\section*{Counting acceptors with an unshifted Landau line}

\textbf{Problem.} A GaAs quantum well contains a sheet of Be acceptors. In a perpendicular field $B$, the density of states of the lowest Landau level, for one spin direction, shows a sharp line and a displaced band.

The following data are made for the exercise. The line has area $S_1=18.2$ at $B_1=0.80$~T and $S_2=74.6$ at $B_2=2.00$~T, with a common unknown gain and standard error $\sigma=0.5$ each. At $B_2$ the band's centroid lies $\Delta=0.35$~meV above the line, with standard error $\sigma_\Delta=0.02$~meV. Take the errors as independent and the fields as error-free. Find the density $n$ and strength $\lambda$ of the scatterers.

\textbf{Model.} Assume noninteracting two-dimensional electrons of charge $-e$ and identical repulsive zero-range scatterers at distinct, uniformly distributed positions:
\begin{equation}
V=\lambda\sum_{j=1}^{N_{\rm imp}}\delta(\mathbf r-\mathbf r_j),\qquad \lambda>0.
\end{equation}
Project $V$ onto the lowest level, whose unperturbed energy is taken as zero. For $B$ along $+z$, in the symmetric gauge, this level is spanned by
\begin{equation}
\phi_m=\frac{(w/\ell)^m\,e^{-|w|^2/4\ell^2}}{\sqrt{2\pi\ell^2\,2^m m!}},\qquad w=x-iy,\qquad \ell^2=\frac{\hbar}{eB}.
\end{equation}
Keep $m=0,\dots,N_\phi-1$, representing a large disc of area $2\pi\ell^2N_\phi$.

\emph{Stop and predict: how many states escape the potential?}

Each state is the Gaussian times a polynomial $P(w)$ of degree below $N_\phi$. Since $\langle V\rangle=\lambda\sum_j|\psi(\mathbf r_j)|^2$, a zero-energy state must vanish on every scatterer; conversely, $V$ annihilates such a state. Hence $P=Q(w)\prod_j(w-w_j)$, where $Q$ has $N_\phi-N_{\rm imp}$ free coefficients. The density of states therefore keeps a delta function at zero energy with weight $1-f$, provided $f<1$, where
\begin{equation}
f=\frac{N_{\rm imp}}{N_\phi}=2\pi\ell^2n=\frac{B_0}{B},\qquad B_0=\frac{nh}{e}.
\end{equation}
For $B\le B_0$ no nonzero $Q$ remains and the line is absent.

\emph{Predict: can $n$ be found without knowing the gain?}

The line holds $(1-f)eB/h=e(B-B_0)/h$ states per unit area, so $S=C(B-B_0)$ with constant $C$. Eliminating $C$ gives
\begin{equation}
B_0=B_1-\frac{S_1(B_2-B_1)}{S_2-S_1}=0.413~\mathrm{T}.
\end{equation}
Thus $n=eB_0/h=9.98 \times 10^{9}~\mathrm{cm}^{-2}$. The line's weight is 0.48 at $B_1$ and 0.79 at $B_2$.

A kink at $B_0=0.413$ T marks where the unshifted line appears in the plot of its area $S$ against $B$ at fixed $n$ and gain. Below this field the scatterers outnumber the states and $S=0$; above it the area rises linearly through the two readings. A different gain would change the slope but leave the threshold, and hence $n$, unchanged.

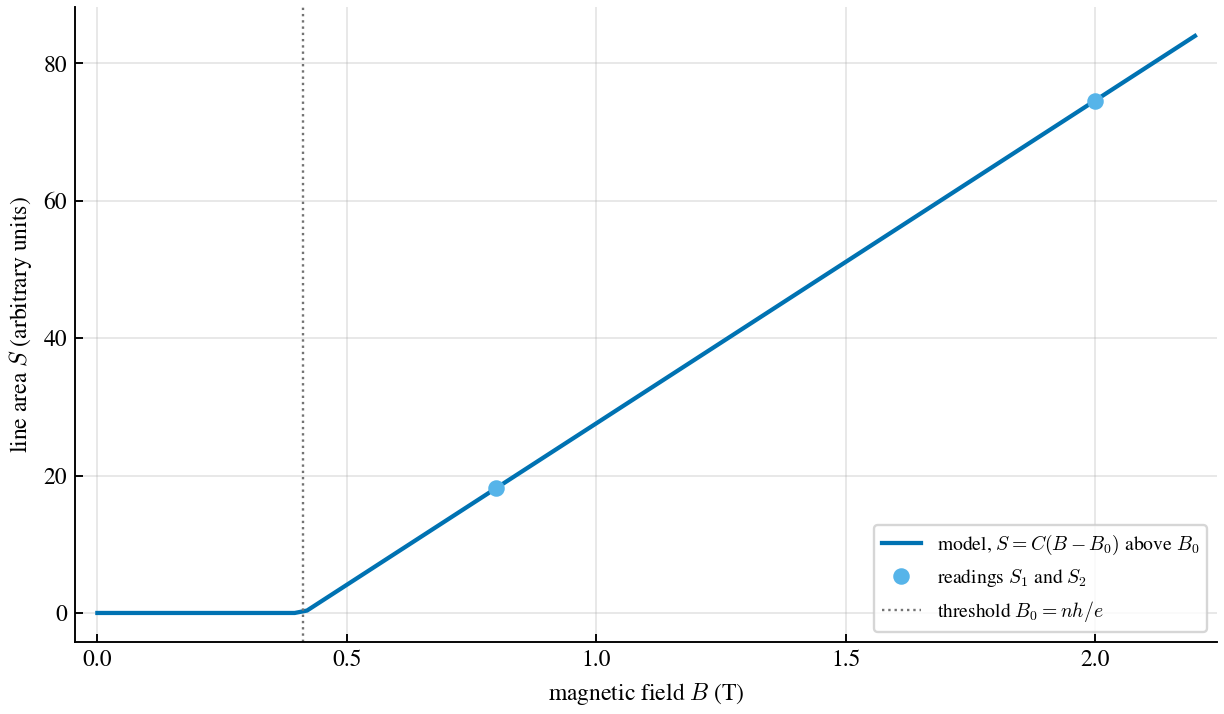

\emph{Predict: which datum fixes $\lambda$?}

The count does not involve $\lambda$, but the trace does. For $N_\phi\to\infty$ the exponential series gives $\sum_m|\phi_m|^2=1/(2\pi\ell^2)$, so $\operatorname{Tr}V=\lambda N_{\rm imp}/(2\pi\ell^2)$. The $N_{\rm imp}$ displaced states carry this entire trace. Their mean energy is $\Delta=\lambda/(2\pi\ell^2)$, whence
\begin{equation}
\lambda=\frac{h\Delta}{eB_2}=0.72~\mathrm{eV\,nm^2}.
\end{equation}

\emph{Predict: which area reading affects $n$ more?}

Differentiation gives
\begin{equation}
\frac{\partial B_0}{\partial S_1}=-\frac{(B_2-B_1)S_2}{(S_2-S_1)^2},\qquad
\frac{\partial B_0}{\partial S_2}=\frac{(B_2-B_1)S_1}{(S_2-S_1)^2}.
\end{equation}
The low-field reading has the larger influence, by the factor $S_2/S_1=4.1$. To first order, independent errors add in quadrature:
\begin{equation}
\sigma_n=\frac{e}{h}\,\sigma\,\frac{(B_2-B_1)\sqrt{S_1^2+S_2^2}}{(S_2-S_1)^2}
=3.5 \times 10^{8}~\mathrm{cm}^{-2}.
\end{equation}
The model's density is thus determined to 3.5\,\%, and its strength to $\sigma_\lambda/\lambda=\sigma_\Delta/\Delta=5.7\,\%$.

\emph{Predict: does a common background cancel like the gain?}

It does not. Adding $b$ to both areas leaves $S_2-S_1$ unchanged and shifts the inferred threshold by
\begin{equation}
\delta B_0=-\frac{b\,(B_2-B_1)}{S_2-S_1}.
\end{equation}
An unsubtracted background $b=1$ would lower the inferred density by 5.2\,\%.